# Appendix: Number fluctuations and the compressibility equation

## Premises and notation

A one-component classical fluid of rigid molecules fills a cube of volume $V$ with periodic boundaries. It exchanges energy and molecules with a reservoir at temperature $T$ and chemical potential $\mu$, and $\beta=1/k_BT$. Molecule $j$ has the centre-of-mass position $\mathbf r_j$ and the orientation $\omega_j$, with the measure $d\omega$ normalised to one. The potential energy $U_N$ of $N$ molecules enters through a function $W_N$ of the positions, defined by

$$e^{-\beta W_N(\mathbf r_1,\dots,\mathbf r_N)}=\int e^{-\beta U_N}\,d\omega_1\cdots d\omega_N .$$

For particles without orientation, $W_N=U_N$. The function $W_N$ may depend on $T$, and all thermodynamic derivatives below are taken at fixed $T$. The energy zero is chosen so that $W_1=0$. The momentum integrals give a factor $q(T)$ per molecule, with the dimension of an inverse volume, which is absorbed into the activity $z=q\,e^{\beta\mu}$. The grand partition function is then

$$\Xi=\sum_{N=0}^{\infty}\frac{z^N}{N!}Z_N,\qquad Z_N=\int e^{-\beta W_N}\,d^3r_1\cdots d^3r_N,\qquad Z_0=1. \tag{1}$$

Three premises are used.

- **P1, interaction.** $W_N$ is symmetric under exchange of molecules and unchanged by a common translation of all positions. It is stable: $W_N\ge -Nb$, with a constant $b$ independent of $N$ and $V$. No decomposition into pair terms is assumed.
- **P2, single phase.** As $V\to\infty$ at fixed $T$ and $\mu$, the quantity $V^{-1}\ln\Xi$ tends to $\beta p$, where $p$ is the pressure. Its first two derivatives with respect to $\mu$ tend to those of $\beta p$, which are finite. The density $\rho_V=\langle N\rangle/V$ tends to a positive limit $\rho$.
- **P3, decay of correlations.** The pair distribution function $g_V$ of the box, defined in Problem 3, tends to an isotropic function $g(r)$. Throughout the box, $|g_V-1|$ is bounded by an integrable function of the separation that does not depend on $V$.

## Problem 1. The variance of the particle number

Using P1, express the mean $\langle N\rangle$ and the variance $\sigma_N^2=\langle N^2\rangle-\langle N\rangle^2$ as derivatives of $\ln\Xi$. Evaluate both for the ideal gas.

**Solution.** The probability of finding $N$ molecules in the box is $z^NZ_N/(N!\,\Xi)$. Stability gives $Z_N\le(Ve^{\beta b})^N$, so the series (1) is bounded by $\exp(zVe^{\beta b})$. It therefore converges for every $z$ and may be differentiated term by term.

Introduce the operator $D=z\,\partial/\partial z=k_BT\,\partial/\partial\mu$ at fixed $T$ and $V$. The integrals $Z_N$ do not contain $z$, and $Dz^N=Nz^N$. Each application of $D$ thus multiplies the terms of the series by $N$:

$$\langle N\rangle=\frac{D\Xi}{\Xi}=D\ln\Xi,\qquad \langle N^2\rangle=\frac{D^2\Xi}{\Xi}.$$

The quotient rule gives $D^2\ln\Xi=D^2\Xi/\Xi-(D\Xi/\Xi)^2$, and hence

$$\sigma_N^2=D^2\ln\Xi=k_BT\left(\frac{\partial\langle N\rangle}{\partial\mu}\right)_{T,V}. \tag{2}$$

A variance cannot be negative, so the mean number cannot decrease when the chemical potential is raised.

For the ideal gas, $W_N=0$ gives $Z_N=V^N$ and $\ln\Xi=zV$. The distribution of $N$ is a Poisson distribution, with $\sigma_N^2=\langle N\rangle=zV$.

## Problem 2. From the variance to the compressibility

The isothermal compressibility of the bulk fluid is

$$\chi_T=-\frac1V\left(\frac{\partial V}{\partial p}\right)_{T,N}=\frac1\rho\left(\frac{\partial\rho}{\partial p}\right)_T ,$$

where the second form follows from $\rho=N/V$. Using P2, relate $\chi_T$ to the variance, and find how the relative fluctuation of $N$ depends on the volume.

**Solution.** Divide $\langle N\rangle=D\ln\Xi$ by $V$ and let $V\to\infty$. By P2,

$$\rho=\left(\frac{\partial p}{\partial\mu}\right)_T ,$$

which is the Gibbs–Duhem relation at fixed temperature. Since $\rho>0$, the pressure increases strictly with $\mu$ and can replace it as the independent variable. The chain rule gives

$$\left(\frac{\partial\rho}{\partial\mu}\right)_T=\left(\frac{\partial\rho}{\partial p}\right)_T\left(\frac{\partial p}{\partial\mu}\right)_T=\rho^2\chi_T .$$

By Eq. (2) and P2, $\sigma_N^2/V$ tends to $k_BT(\partial\rho/\partial\mu)_T=\rho^2k_BT\chi_T$. Division by $\langle N\rangle/V\to\rho$ yields

$$S_0\equiv\lim_{V\to\infty}\frac{\sigma_N^2}{\langle N\rangle}=\rho k_BT\chi_T=k_BT\left(\frac{\partial\rho}{\partial p}\right)_T . \tag{3}$$

An ideal gas has $p=\rho k_BT$ and $\chi_T=1/(\rho k_BT)$, so $S_0=1$, in agreement with Problem 1. The number $S_0$ is therefore the compressibility of the fluid divided by that of an ideal gas at the same density and temperature.

Dividing once more by $\langle N\rangle$ gives, to leading order at large $V$,

$$\frac{\sigma_N}{\langle N\rangle}=\sqrt{\frac{k_BT\chi_T}{V}} . \tag{4}$$

The relative fluctuation falls as $V^{-1/2}$, on a scale set by the volume $k_BT\chi_T$.

## Problem 3. Counting pairs

Define the pair density by

$$\rho^{(2)}(\mathbf r,\mathbf r')=\Big\langle\sum_{j\ne l}\delta(\mathbf r-\mathbf r_j)\,\delta(\mathbf r'-\mathbf r_l)\Big\rangle ,$$

where the sum runs over ordered pairs of distinct molecules. Write it as a series in $z$, and express $\sigma_N^2$ through it at finite $V$.

**Solution.** A configuration of $N$ molecules contains $N(N-1)$ ordered pairs. By the exchange symmetry of $W_N$, each contributes equally to the average. Since $N(N-1)/N!=1/(N-2)!$,

$$\rho^{(2)}(\mathbf r_1,\mathbf r_2)=\frac1\Xi\sum_{N\ge2}\frac{z^N}{(N-2)!}\int e^{-\beta W_N}\,d^3r_3\cdots d^3r_N . \tag{5}$$

Translation invariance makes the one-particle density uniform and the pair density a function of the separation. The pair distribution function $g_V$ and the total correlation function $h_V$ are defined by

$$\rho^{(2)}(\mathbf r_1,\mathbf r_2)=\rho_V^2\,g_V(\mathbf r_1-\mathbf r_2),\qquad h_V=g_V-1 .$$

Now integrate the definition of $\rho^{(2)}$ over both positions. Every product of delta functions integrates to one, so the result is the mean number of ordered pairs:

$$\langle N^2\rangle-\langle N\rangle=\rho_V^2\,V\int_V g_V(\mathbf r)\,d^3r .$$

The square of the mean can be written in the same form, $\langle N\rangle^2=\rho_V^2V\int_V d^3r$. Subtracting it leaves $\sigma_N^2-\langle N\rangle=\rho_V^2V\int_V h_V\,d^3r$. Division by $\langle N\rangle=\rho_VV$ gives

$$\frac{\sigma_N^2}{\langle N\rangle}=1+\rho_V\int_V h_V(\mathbf r)\,d^3r . \tag{6}$$

The term 1 arises from the difference between $N^2$ and $N(N-1)$, that is, from the pairing of each molecule with itself. The product $\rho_Vg_V(\mathbf r)$ is the mean density of the other molecules at the displacement $\mathbf r$ from a given one. The second term of Eq. (6) is thus the mean number of these other molecules minus $\langle N\rangle$.

## Problem 4. The compressibility equation

Combine Eq. (3) with Eq. (6) in the limit of infinite volume, using P3. Show that the result is also the long-wavelength limit of the structure factor

$$S_V(\mathbf k)=\frac{\langle|\hat\rho_{\mathbf k}|^2\rangle-|\langle\hat\rho_{\mathbf k}\rangle|^2}{\langle N\rangle},\qquad \hat\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j},$$

where $\mathbf k$ is a wave vector compatible with the periodic box.

**Solution.** Centre the box on the origin and set $h_V=0$ outside it. By P3 and the dominated convergence theorem, the integral in Eq. (6) tends to

$$G=\int h(r)\,d^3r=4\pi\int_0^\infty r^2h(r)\,dr,\qquad h=g-1 .$$

The left side of Eq. (6) tends to the value given by Eq. (3). Equating the two limits gives the **compressibility equation**,

$$\boxed{\;\lim_{V\to\infty}\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}=\rho k_BT\chi_T=1+\rho\int[g(r)-1]\,d^3r\;} \tag{7}$$

The first equality came from differentiating the weight $z^N$, and the second from counting pairs. Neither step used the form of $W_N$ beyond P1. Equation (7) therefore holds for any interaction, pairwise additive or not, in any state that satisfies P1 to P3. For molecules with orientations, $g$ is the distribution of the centres of mass with the orientations integrated out. Because the variance is non-negative, $\chi_T\ge0$ and $\rho G\ge-1$.

For the structure factor, split the double sum in $|\hat\rho_{\mathbf k}|^2$ into terms with equal and with distinct indices:

$$\langle|\hat\rho_{\mathbf k}|^2\rangle=\langle N\rangle+\rho_V^2V\int_V g_V\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r .$$

Furthermore, $|\langle\hat\rho_{\mathbf k}\rangle|^2=\rho_V^2V\int_V e^{-i\mathbf k\cdot\mathbf r}d^3r$, since both sides equal $\langle N\rangle^2$ at $\mathbf k=0$ and vanish at every other allowed wave vector. Subtraction replaces $g_V$ by $h_V$. After the limit $V\to\infty$ and the integration over directions,

$$S(k)=1+4\pi\rho\int_0^\infty r^2h(r)\,\frac{\sin kr}{kr}\,dr .$$

The last factor is bounded by one in magnitude and tends to one as $k\to0$. Dominated convergence then gives $S(k)\to1+\rho G=S_0$.

## Problem 5. Closed boxes and open windows

(a) Find what becomes of Eq. (6) when the box holds a fixed number $N$ of molecules.

(b) In the infinite fluid, let $n$ be the number of molecular centres inside a sphere of radius $R$ and volume $v$. The sphere is a counting window and exerts no force. Find $\sigma_n^2/\langle n\rangle$ and its behaviour at large $R$.

(c) Find the same ratio for a window of volume $v$ in a closed box of ideal gas.

**Solution.** (a) The derivation of Eq. (6) used pair counting and translation invariance, which both hold at fixed $N$. Now $\sigma_N=0$, so

$$\rho_V\int_V h_V\,d^3r=-1$$

for every interaction, whatever the compressibility. In the closed ideal gas, for example, $\rho^{(2)}=N(N-1)/V^2$ and $h_V=-1/N$. As the box grows at fixed density, this function tends to zero at every point, while its integral stays at $-1/\rho_V$. The limit and the integral cannot be interchanged, so the closed box violates the bound in P3.

(b) Integrating the pair density over positions inside the window counts the ordered pairs in it. With $\langle n\rangle=\rho v$, the subtraction made in Problem 3 gives

$$\sigma_n^2=\rho v+\rho^2\int_v\!\int_v h(|\mathbf r_1-\mathbf r_2|)\,d^3r_1\,d^3r_2 .$$

At fixed separation $\mathbf r=\mathbf r_1-\mathbf r_2$, the remaining integral is the volume common to two spheres of radius $R$ whose centres are a distance $r$ apart. Call this volume $v\,w(r)$. It vanishes for $r>2R$. For $r\le2R$ it consists of two equal caps, with the total volume $2\pi\int_{r/2}^R(R^2-s^2)\,ds$. Therefore

$$w(r)=1-\frac{3r}{4R}+\frac{r^3}{16R^3}\quad(r\le2R),\qquad \frac{\sigma_n^2}{\langle n\rangle}=1+4\pi\rho\int_0^{2R}r^2h(r)\,w(r)\,dr . \tag{8}$$

Since $0\le w\le1$ and $w\to1$ at every fixed $r$ as $R\to\infty$, the ratio tends to $S_0$. A large window thus has the variance per molecule of the grand canonical ensemble.

To find the approach to this limit, subtract $S_0=1+\rho G$ from Eq. (8). The difference is $-\rho\int h\,(1-w)\,d^3r$. The product $R(1-w)$ lies between $0$ and $3r/4$ for all $r$ and tends to $3r/4$. If $\int_0^\infty r^3|h|\,dr$ is finite, dominated convergence gives

$$\frac{\sigma_n^2}{\langle n\rangle}=S_0-\frac{3\pi\rho}{R}\int_0^\infty r^3h(r)\,dr+o(1/R). \tag{9}$$

The correction is proportional to the ratio $3/R$ of the window's surface to its volume.

(c) Each of the $N$ molecules lies in the window independently, with probability $v/V$. The distribution of $n$ is binomial, and

$$\frac{\sigma_n^2}{\langle n\rangle}=1-\frac vV .$$

For $v=V$ this is the zero of part (a). For $V\to\infty$ at fixed $v$ it is the ideal-gas value $S_0=1$. The ratio tends to $S_0$ when the window becomes a vanishing fraction of the box, $v/V\to0$.

## Problem 6. A check with three-body forces

Let $W_2=u(r_{12})$ and $W_3=u(r_{12})+u(r_{13})+u(r_{23})+u_3(\mathbf r_1,\mathbf r_2,\mathbf r_3)$, where $u_3$ is a non-additive term. Define

$$e_{jl}=e^{-\beta u(r_{jl})},\qquad f_{jl}=e_{jl}-1,\qquad t=e^{-\beta u_3}-1,$$

and assume that the integrals

$$I=\int f_{12}\,d^3r_2,\qquad J=\iint\left(f_{12}f_{13}f_{23}+e_{12}e_{13}e_{23}\,t\right)d^3r_2\,d^3r_3$$

converge absolutely. Expand $\rho k_BT\chi_T$ and $1+\rho G$ separately in powers of the density, and compare the coefficients through $\rho^2$. Then evaluate them for a model without pair forces, in which $u=0$ and $t=-\exp[-(r_{12}^2+r_{13}^2+r_{23}^2)/a^2]$ at the temperature considered, with a length $a$.

**Solution.** *The pressure.* The three-particle Boltzmann factor is

$$e^{-\beta W_3}=(1+f_{12})(1+f_{13})(1+f_{23})+e_{12}e_{13}e_{23}\,t .$$

On integration, each of the three terms with one factor $f$ gives $V^2I$, and each of the three terms with two factors gives $VI^2$. The triple product and the term in $t$ together give $VJ$. Hence

$$Z_1=V,\qquad Z_2=V^2+VI,\qquad Z_3=V^3+3IV^2+(3I^2+J)V.$$

In the logarithm of Eq. (1), the higher powers of $V$ cancel:

$$\beta p=z+\tfrac12Iz^2+\tfrac16(3I^2+J)z^3+O(z^4).$$

Applying $D$ gives $\rho=z+Iz^2+\tfrac12(3I^2+J)z^3+O(z^4)$, with the inverse

$$z=\rho-I\rho^2+\tfrac12(I^2-J)\rho^3+O(\rho^4).$$

Substitution gives $\beta p=\rho-\frac{I}{2}\rho^2-\frac{J}{3}\rho^3+O(\rho^4)$. By Eq. (3), $\rho k_BT\chi_T$ is the reciprocal of $\partial(\beta p)/\partial\rho=1-I\rho-J\rho^2+O(\rho^3)$, so

$$\rho k_BT\chi_T=1+I\rho+(I^2+J)\rho^2+O(\rho^3). \tag{10}$$

*The pair distribution.* Keep the terms $N=2$ and $N=3$ of Eq. (5). The integral over the third position is

$$\int e_{13}e_{23}(1+t)\,d^3r_3=V+2I+y(r_{12}),\qquad y(r_{12})=\int\left(f_{13}f_{23}+e_{13}e_{23}\,t\right)d^3r_3 .$$

The factor $1/\Xi=1-zV+O(z^2)$ cancels the term $V$ and leaves $\rho^{(2)}=z^2e_{12}[1+z(2I+y)]+O(z^4)$. Inserting $z^2=\rho^2(1-2I\rho)+O(\rho^4)$ cancels the term $2I$, so that

$$g(r_{12})=e_{12}\left[1+\rho\,y(r_{12})\right]+O(\rho^2).$$

Consequently $G=I+\rho\int e_{12}\,y\,d^3r_2+O(\rho^2)$. In the part of $y$ that contains $f_{13}f_{23}$, write $e_{12}=1+f_{12}$. The 1 contributes $I^2$, and all remaining terms make up $J$. Thus

$$1+\rho G=1+I\rho+(I^2+J)\rho^2+O(\rho^3),$$

which agrees with Eq. (10). To order $\rho^2$, the three-body energy enters $\rho k_BT\chi_T$ and $1+\rho G$ through the same integral $J$.

*The model without pair forces.* Here $f=0$ and $I=0$. Let $s$ be the distance of the third particle from the midpoint of the other two, so that $r_{13}^2+r_{23}^2=2s^2+r_{12}^2/2$. Two Gaussian integrations give

$$y(r)=-\left(\frac\pi2\right)^{3/2}a^3\,e^{-3r^2/2a^2},\qquad J=\int y\,d^3r=-\frac{\pi^3a^6}{3\sqrt{3}} .$$

Both sides of the compressibility equation equal $1-\pi^3a^6\rho^2/(3\sqrt{3})+O(\rho^3)$. The three-body repulsion lowers $g$ below one at first order in the density and lowers $S_0$ at second order.

## Problem 7. Water at 298 K

Represent water at 298 K by a model liquid that satisfies P1 to P3. Its molecular mass is 18 amu, its assumed compressibility is $\chi_T$ = 4.5 × 10⁻¹⁰ Pa⁻¹, and its assumed mass density is 1000 kg/m³. All numerical results in this and the next problem belong to this model.

(a) Find $S_0$ and $G$.

(b) Find the number fluctuation in an open periodic cube of edge 100 nm, taking the large-volume forms (3) and (4) to apply.

(c) Find the relative accuracy in $G$ that is needed to obtain $\chi_T$ from Eq. (7) to within 10 %.

**Solution.** (a) The mass density divided by the molecular mass is $\rho$ = 33.5 nm⁻³. The thermal energy is $k_BT$ = 4.11 × 10⁻²¹ J, and the volume that appears in Eq. (4) is $k_BT\chi_T$ = 0.00185 nm³. Multiplying this volume by the density gives

$S_0=\rho k_BT\chi_T$ = 0.0619.

An ideal gas of the same density and temperature has the compressibility 7.26 × 10⁻⁹ Pa⁻¹. The compressibility of the model liquid, and with it the variance of the particle number, is smaller by a factor of 16.1.

Equation (7) now fixes the integral of the total correlation function:

$\rho G=S_0-1$ = −0.938, and $G=k_BT\chi_T-1/\rho$ = −0.0280 nm³.

The surroundings of a given molecule thus hold, on average, 0.938 molecule fewer than the same region of uniform fluid. The lower bound $\rho G=-1$ of Problem 4 corresponds to a deficit of one whole molecule and to zero compressibility. No intermolecular potential was needed to obtain these values.

(b) The cube contains on average $\langle N\rangle=\rho V$ = 3.35 × 10⁷ molecules. The standard deviation is $\sigma_N=\sqrt{S_0\langle N\rangle}$ = 1440, compared with 5780 for an ideal gas with the same mean number. The relative fluctuation, from Eq. (4), is 4.30 × 10⁻⁵.

(c) At fixed $\rho$ and $T$, Eq. (7) is linear in $G$. An error $\delta G$ therefore produces

$$\frac{\delta\chi_T}{\chi_T}=\frac{\rho\,\delta G}{S_0}=-\frac{1-S_0}{S_0}\,\frac{\delta G}{G}.$$

The magnitude of the amplification factor is 15.1. To obtain $\chi_T$ to within 10 %, the integral $G$ must be known to within 0.66 %.

## Problem 8. Molecular distances and finite windows in the water model

(a) Assume a step form for the pair distribution of the model liquid: $g=0$ for $r<d$ and $g=1$ for $r>d$. Find the radius $d$ required by Eq. (7).

(b) Assume instead that $g$ vanishes below an assumed distance of closest approach $r_c$ = 0.25 nm and is unspecified beyond it. Show that $g$ must exceed one somewhere.

(c) For the step form of part (a), find the fluctuation in a spherical window, and the radius at which $\sigma_n^2/\langle n\rangle$ lies 10 % above $S_0$.

**Solution.** (a) The step form has $G=-4\pi d^3/3$. Equation (7) requires

$$\frac{4\pi}{3}\rho d^3=1-S_0 , \tag{11}$$

which gives $d$ = 0.188 nm.

(b) The region $r<r_c$, where $h=-1$, contributes $-4\pi\rho r_c^3/3$ = −2.19 to $\rho G$. The total is fixed at $S_0-1$, so the region outside must supply

$$4\pi\rho\int_{r_c}^\infty r^2h(r)\,dr=S_0-1+\frac{4\pi}{3}\rho r_c^3=\frac{4\pi}{3}\rho\,(r_c^3-d^3).$$

Since $r_c>d$, this is positive; its value is 1.25. A positive integral requires $h>0$ over some range of distances. Any excluded core with a radius larger than $d$ must therefore be accompanied by distances at which the density of neighbours exceeds $\rho$.

(c) For $2R\ge d$, insert $h=-1$ for $r<d$ into Eq. (8). The integral is

$$\int_0^d r^2w(r)\,dr=\frac{d^3}{3}\left[1-\frac{9d}{16R}+\frac{1}{4}\left(\frac{d}{2R}\right)^3\right],$$

and Eq. (11) turns the result into

$$\frac{\sigma_n^2}{\langle n\rangle}=S_0+(1-S_0)\left[\frac{9d}{16R}-\frac{1}{4}\left(\frac{d}{2R}\right)^3\right]. \tag{12}$$

The term in $1/R$ agrees with Eq. (9), because $\int_0^\infty r^3h\,dr=-d^4/4$ for the step form. Equation (12) gives the following values.

| $R$ (nm) | $\langle n\rangle$ | $\sigma_n^2/\langle n\rangle$ | Ratio to $S_0$ |
|---|---|---|---|
| 0.5 | 17.5 | 0.259 | 4.19 |
| 2 | 1120 | 0.112 | 1.80 |
| 10 | 1.40 × 10⁵ | 0.0719 | 1.16 |
| 50 | 1.75 × 10⁷ | 0.0639 | 1.03 |

The last bracket in Eq. (12) has the derivative $\frac{9}{16}-\frac{3}{8}\left(\frac{d}{2R}\right)^2$ with respect to $d/R$, which is positive for $d/R\le2$. The ratio $\sigma_n^2/\langle n\rangle$ therefore falls monotonically towards $S_0$ as the window grows. Solving Eq. (12) for an excess of 10 % gives $R$ = 16.1 nm, a window that holds on average 5.8 × 10⁵ molecules. For the water model with the step form of $g$, every larger window has a variance per molecule within 10 % of $\rho k_BT\chi_T$ = 0.0619.

The plot below shows $\sigma_n^2/\langle n\rangle$ from Eq. (12) against the window radius for the water model at 298 K with $d$ = 0.188 nm, together with the large-$R$ form (9). The two differ visibly only when $R$ is comparable to $d$, so the surface term accounts for nearly all of the slow approach to $S_0$. The vertical line marks $R$ = 16.1 nm, where the excess over $S_0$ has fallen to 10 %.

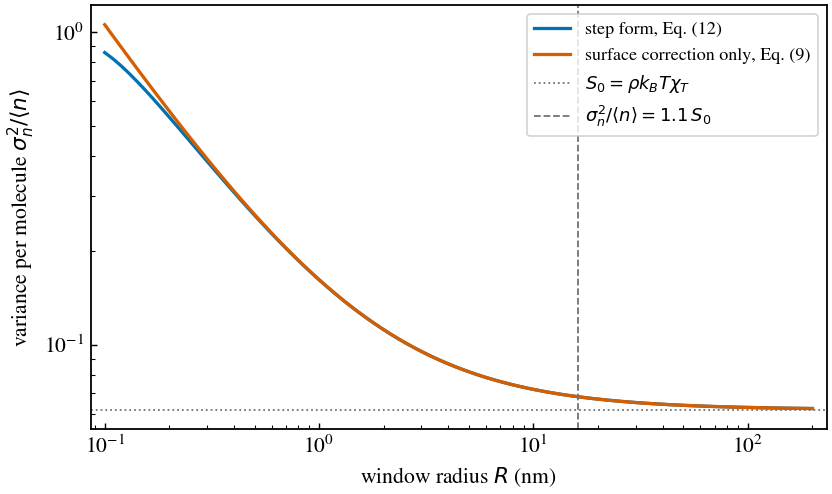

